**Lecturer:** Here is the problem. The N₂ dissociation curve is treated with a CAS(6,6) reference $\Psi_0$ and second-order NEVPT2. Consider the perturbers in which two active electrons enter the same virtual orbital $r$, so that four electrons stay in the active space. Model this block by three real orthonormal functions:

- $\varphi_1,\varphi_2$ span the partially contracted space;
- $\varphi_3$ completes the uncontracted space.

With $D=H_D-E_0$, where $H_D$ is Dyall's Hamiltonian and $H_D\Psi_0=E_0\Psi_0$, the model has

$$D=\begin{pmatrix}a&0&t\\0&b&0\\t&0&g\end{pmatrix},\qquad v_k=\langle\varphi_k|H|\Psi_0\rangle,\quad v_3=0.$$

All energies in this table are assumed model parameters, in eV:

| $R$ / Å | $a$ | $b$ | $g$ | $t$ | $v_1$ | $v_2$ |
|---|---|---|---|---|---|---|
| 1.1 | 40 | 46 | 52 | 4 | 0.6 | 0.3 |
| 2.2 | 34 | 46 | 44 | 7 | 0.5 | 0.4 |

Find the strongly contracted (sc), partially contracted (pc) and uncontracted (uc) energies of the block. Then compare the strong contraction error, $\Delta=E_{sc}-E_{uc}$, with its leading-order estimate, and find how it changes the energy of stretching.

**Student:** More functions, lower energy? Second-order energies aren't variational. I don't accept the ordering.

**Lecturer:** The second-order energy need not bound the true energy, but it is the minimum of another functional. Let $\Phi$ be the part of $H\Psi_0$ in this block. Hylleraas' functional for real $\psi$ is

$$J[\psi]=2\langle\psi|\Phi\rangle+\langle\psi|D|\psi\rangle .$$

If $D$ is positive on the block, completing the square gives

$$J[\psi]=-\langle\Phi|D^{-1}|\Phi\rangle+\langle\psi+D^{-1}\Phi|D|\psi+D^{-1}\Phi\rangle .$$

The last term is non-negative, so the minimum over the full block is $E_{uc}=-\langle\Phi|D^{-1}|\Phi\rangle$.

**Student:** And the contracted versions minimise the same $J$?

**Lecturer:** Yes, over smaller spaces. The sc space contains multiples of $\Phi$. The pc space is spanned by $E_{ra}E_{rb}\Psi_0$ for active $a,b$, and

$$\Phi=\tfrac12\sum_{ab}(ra|rb)\,E_{ra}E_{rb}\Psi_0$$

lies in it. The uc space holds every four-electron active function combined with $r^2$. The spaces are nested, hence

$$E_{uc}\le E_{pc}\le E_{sc}.$$

With canonical inactive and virtual orbitals, $H_D$ does not couple blocks of different inactive and virtual occupation. The block energies add, and the ordering holds for the total when $D$ is positive on every block.

**Student:** Is it positive here?

**Lecturer:** The conditions are $a,b,g>0$ and $ag>t^2$. At the two distances $ag$ is 2080 and 1496 eV², against $t^2$ of 16 and 49 eV².

Now minimise. Define $N=\langle\Phi|\Phi\rangle=v_1^2+v_2^2$, $\langle A\rangle=\langle\Phi|A|\Phi\rangle/N$ and

$$m=\langle D\rangle=\frac{v_1^2a+v_2^2b}{N}.$$

For $\psi=c\,\Phi$, $J=2cN+c^2Nm$, with its minimum at $c=-1/m$:

$$E_{sc}=-\frac{N}{m},\qquad E_{pc}=-\frac{v_1^2}{a}-\frac{v_2^2}{b}.$$

In the uc space, let $x$ and $z$ be the amplitudes of $\varphi_1$ and $\varphi_3$. Stationarity in $z$ gives $z=-tx/g$, which replaces $a$ by $a-t^2/g$:

$$E_{uc}=-\frac{v_1^2}{a-t^2/g}-\frac{v_2^2}{b}.$$

At $R=$ 1.1 Å, $N=$ 0.450 eV² and $m=$ 41.2 eV, so $E_{sc}=-N/m=$ -10.922 meV. The units are eV²/eV = eV.

**Student:** Where does a variance come in?

**Lecturer:** Put $\delta=D-m$. Since $\delta$ commutes with $D$,

$$D^{-1}=\frac1m-\frac{\delta}{m^2}+\frac{\delta^2}{m^3}-\frac{\delta^3D^{-1}}{m^3}.$$

Average over $\Phi$ and use $\langle\delta\rangle=0$:

$$\Delta=N\left(\langle D^{-1}\rangle-\frac1m\right)=\frac{N\,\mathrm{var}(D)}{m^3}-\frac{N\langle\delta^3D^{-1}\rangle}{m^3}.$$

If $\delta$ is scaled down at fixed $m$, the first term is quadratic in the scale and the second begins at third order. The leading estimate is therefore $\Delta_2=N\,\mathrm{var}(D)/m^3$. Here, with $p_k=v_k^2/N$,

$$\mathrm{var}(D)=p_1p_2(a-b)^2+p_1t^2 .$$

The first part comes from spread inside the pc space, the second from coupling out of it. The variances are 18.6 and 64.1 eV². The results in meV are:

| $R$ / Å | $E_{sc}$ | $E_{pc}$ | $E_{uc}$ | $\Delta$ | $\Delta_2$ |
|---|---|---|---|---|---|
| 1.1 | -10.922 | -10.957 | -11.026 | 0.104 | 0.119 |
| 2.2 | -10.599 | -10.831 | -11.080 | 0.481 | 0.454 |

**Student:** So $\Delta_2$ is a safe upper bound on the error?

**Lecturer:** Compare the rows. It lies above $\Delta$ at the shorter distance and below it at the longer one. The remainder can have either sign, whereas $\Delta\ge0$ follows from the nesting.

With the parameters of the longer distance, the estimate starts above the error and falls below it as the coupling $t$ grows; with those of the shorter distance, it stays above throughout the range shown. The curves give the ratio $\Delta_2/\Delta$ against $t$, with $a$, $b$, $g$, $v_1$ and $v_2$ held at their table values for $R=$ 1.1 Å and 2.2 Å.

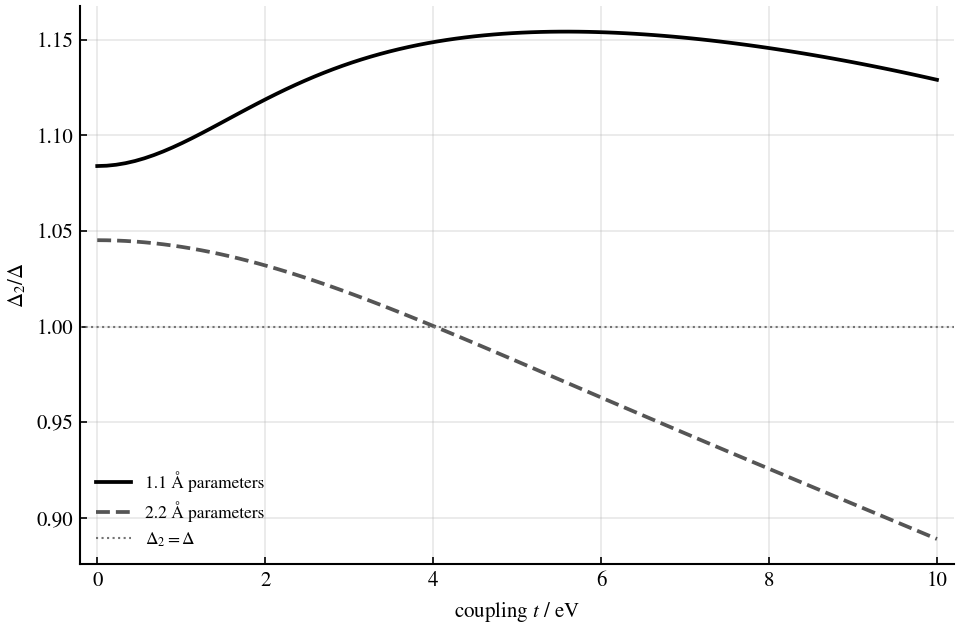

**Student:** Then a positive error might at least cancel along the curve.

**Lecturer:** Only equal errors cancel. Between these two points, strong contraction raises the block's contribution to the stretching energy by

$$\Delta(R_{\text{long}})-\Delta(R_{\text{short}})=\text{0.377 meV}$$

relative to the uncontracted result. This value belongs to the model block with its assumed parameters.